# Office hours: the hydrogen fraction that best sustains radical branching

**Lecturer:** Feed a hot chamber with H₂ and O₂ and nothing else. Let $n$ be the total number density of the feed and $x$ the H₂ fraction, so that $[\mathrm{H_2}]=xn$ and $[\mathrm{O_2}]=(1-x)n$, with $0<x<1$. Three reactions carry the radical chain:

$$\mathrm{H+O_2\to OH+O}\quad(k_1)$$
$$\mathrm{O+H_2\to OH+H}\quad(k_2)$$
$$\mathrm{OH+H_2\to H_2O+H}\quad(k_3)$$

The walls, wafer included, remove H with frequency $L_H>0$ and O with frequency $L_O>0$. They remove no OH. We want the $x$ at which the chain withstands the largest loss of H.

**Student:** Water needs two H₂ per O₂. Surely the answer is $x=2/3$?

**Lecturer:** That ratio uses up the feed without a remainder. Our question concerns radicals, so we need their balance. These are the premises:

- The gas is well mixed, at fixed temperature and fixed $n$.
- Radicals are so dilute that $[\mathrm{H_2}]$ and $[\mathrm{O_2}]$ stay constant and radicals do not react with each other.
- The three forward reactions and the two wall losses are the complete kinetic scheme.
- $L_H$ and $L_O$ do not depend on $x$.

Write $h$, $o$, $y$ for the densities of H, O and OH, and define the frequencies

$$a=k_1n(1-x),\qquad b=k_2nx,\qquad c=k_3nx .$$

Then

$$\dot h=-(a+L_H)h+bo+cy,$$
$$\dot o=ah-(b+L_O)o,$$
$$\dot y=ah+bo-cy .$$

## The branching condition

**Student:** Now you'll set $\dot o=\dot y=0$. Why should I accept that?

**Lecturer:** You needn't, because the threshold follows without it. Look for modes in which all three densities vary as $e^{\lambda t}$, and abbreviate $\beta=b+L_O$. The last two equations give

$$o=\frac{a\,h}{\lambda+\beta},\qquad y=\frac{ah+bo}{\lambda+c}.$$

For $\operatorname{Re}\lambda\ge 0$ neither denominator vanishes. Also $h\neq0$, since $h=0$ would make $o$ and $y$ vanish too. Insert both into the first equation, divide by $h$ and multiply by $(\lambda+\beta)(\lambda+c)$:

$$(\lambda+a+L_H)(\lambda+\beta)(\lambda+c)=ab(\lambda+c)+ac(\lambda+\beta)+abc .$$

Collecting powers gives $p(\lambda)=\lambda^3+A_2\lambda^2+A_1\lambda+A_0=0$ with

$$A_2=a+L_H+\beta+c,$$
$$A_1=aL_O+L_H\beta+c(L_H+\beta),$$
$$A_0=c\,(L_H\beta-2ab).$$

**Student:** A cubic has three roots. How does one coefficient decide whether anything grows?

**Lecturer:** Take the sign of $A_0$ case by case.

1. If $A_0<0$, then $p(0)<0$, while $p(\lambda)\to+\infty$ for large positive $\lambda$. So there is a positive real root. For it, $o/h$ and $y/h$ are positive, and the growing mode is a physical radical population.
2. If $A_0>0$, note that $A_2>\beta$ and $A_1>cL_H$. Hence $A_2A_1>cL_H\beta>A_0$. With all coefficients positive, the Routh–Hurwitz criterion for a cubic places every root at negative real part.
3. If $A_0=0$, one root is zero. The other two solve $\lambda^2+A_2\lambda+A_1=0$, whose positive coefficients give negative real parts. Nothing grows.

Therefore radicals multiply if and only if $A_0<0$, that is,

$$\Phi(x)\equiv\frac{2ab}{b+L_O}>L_H .$$

**Student:** Where does the 2 come from? One branching step turns one radical into two; it does not make two H atoms.

**Lecturer:** Follow the H atoms. An H atom that attacks O₂ is consumed and leaves OH and O. The OH has no wall loss, so it returns one H, which replaces the atom consumed. The O atom reacts with H₂ before reaching a wall with probability $b/(b+L_O)$. If it does, it yields H directly and OH, which yields another H. The expected net gain per attack is thus $2b/(b+L_O)$. Attacks occur with frequency $a$ per H atom, which gives $\Phi$.

This fixes what "strongest branching" means here: the largest $\Phi$, which is the largest H loss that the chain can overcome.

## The optimum

**Student:** Then $ab$ is proportional to $x(1-x)$, and the best mixture is half and half.

**Lecturer:** The denominator also contains $x$. Divide numerator and denominator by $k_2n$ and set

$$q=\frac{L_O}{k_2n}.$$

The result is

$$\Phi(x)=2k_1n\,g(x),\qquad g(x)=\frac{x(1-x)}{x+q}.$$

By the quotient rule,

$$g'(x)=\frac{(1-2x)(x+q)-x(1-x)}{(x+q)^2}=\frac{q-2qx-x^2}{(x+q)^2}.$$

The numerator decreases steadily with $x$ on $0<x<1$. It tends to $q>0$ at the left end and to $-1-q<0$ at the right end. So $g$ first rises and then falls, with a single maximum where $x^2+2qx-q=0$. The positive root is

$$\boxed{x_*=\sqrt{q^2+q}-q}$$

**Student:** And my half-and-half guess?

**Lecturer:** It is the limit of strong O loss. Multiplying and dividing by the conjugate expression gives

$$x_*=\frac{q}{\sqrt{q^2+q}+q}=\frac{1}{1+\sqrt{1+1/q}} .$$

This increases with $q$ and tends to $1/2$ as $q\to\infty$. For every finite $q$ it lies below $1/2$, and so below your first guess of $2/3$ as well.

**Student:** What if the walls take no O at all?

**Lecturer:** Then $q=0$ and $g=1-x$. It grows as $x$ falls towards zero and attains no maximum within $0<x<1$. Loss of O is what creates an interior optimum: H₂ must rescue O atoms from the wall, yet every H₂ molecule added at fixed $n$ displaces an O₂ molecule that H could attack.

**Student:** I still need the threshold at the optimum. Do I have to substitute the square root into $g$?

**Lecturer:** The stationarity condition saves you the work. At $x_*$ the numerator of $g'$ vanishes, so

$$(1-2x_*)(x_*+q)=x_*(1-x_*)\quad\Longrightarrow\quad g(x_*)=1-2x_* .$$

The branching condition at the optimum is therefore

$$\boxed{2k_1n\,(1-2x_*)>L_H}$$

In terms of $q$ alone,

$$1-2x_*=1+2q-2\sqrt{q(1+q)}=\left(\sqrt{1+q}-\sqrt q\right)^2 .$$

Since $\Phi(x)\le\Phi(x_*)$, a chamber that fails this condition has no branching at any H₂ fraction.

**Student:** So $x_*$ also gives the fastest growth of radicals?

**Lecturer:** That is a different maximum. The threshold uses the sign of $p(0)$, in which $k_3$ appears as a positive factor and drops out. The growth rate is the positive root of $p(\lambda)$, and $A_1$ and $A_2$ enter it too. A numerical case will separate the two questions.

## A rapid thermal chamber

**Lecturer:** Take 1050 °C and 1000 Pa. The thermodynamic temperature is 1323.15 K, and the ideal-gas law $n=P/(k_BT)$, with $P$ the pressure, gives $n=$ 5.47 × 10¹⁶ cm⁻³. The kinetic values are assumed parameters of a model chamber:

| Assumed parameter | Value |
|---|---|
| $k_1$ | 5 × 10⁻¹³ cm³ s⁻¹ |
| $k_2$ | 1.5 × 10⁻¹² cm³ s⁻¹ |
| $k_3$ | 5 × 10⁻¹² cm³ s⁻¹ |
| $L_O$ | 800 s⁻¹ |
| $L_H$ | 3000 s⁻¹ |

**Student:** Then $q=L_O/(k_2n)=$ 0.00974, and the optimum is $x_*=$ 0.0894.

**Lecturer:** So the feed that tolerates the most H loss contains 8.94 percent H₂. Now the threshold.

**Student:** $1-2x_*=$ 0.821, and $2k_1n(1-2x_*)=$ 4.49 × 10⁴ s⁻¹. That exceeds the assumed $L_H$, so the model chamber branches.

**Lecturer:** Compare a trial feed with $x=$ 0.3. Its $\Phi$ is 3.71 × 10⁴ s⁻¹, which is smaller, so it tolerates less H loss. Now solve $p(\lambda)=0$ for the positive root in both feeds.

**Student:** I get $\lambda=$ 8920 s⁻¹ at $x_*$ and $\lambda=$ 1.53 × 10⁴ s⁻¹ for the trial feed. The trial feed grows faster!

**Lecturer:** In this model, then, $x_*$ gives the widest margin against H loss, while the fastest growth lies at another fraction.

The plot below shows $\Phi$ and the positive root $\lambda$ against the H₂ fraction, with the temperature, the pressure and all the assumed parameters of the table held fixed at 1050 °C, 1000 Pa and the tabulated values. $\Phi$ peaks at $x_*$ and then declines, whereas $\lambda$ is still rising there and reaches its maximum in a feed richer in H₂.

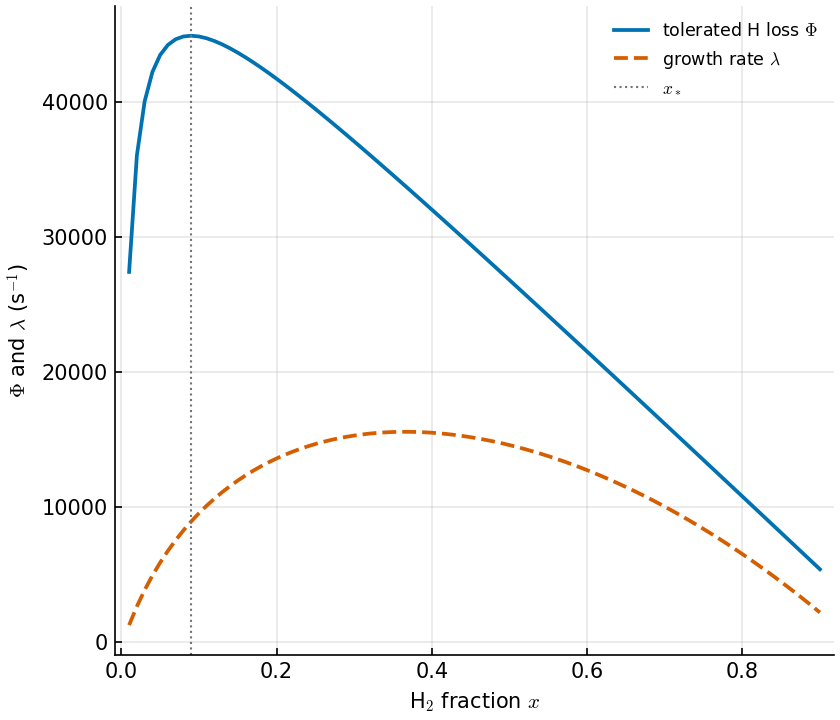

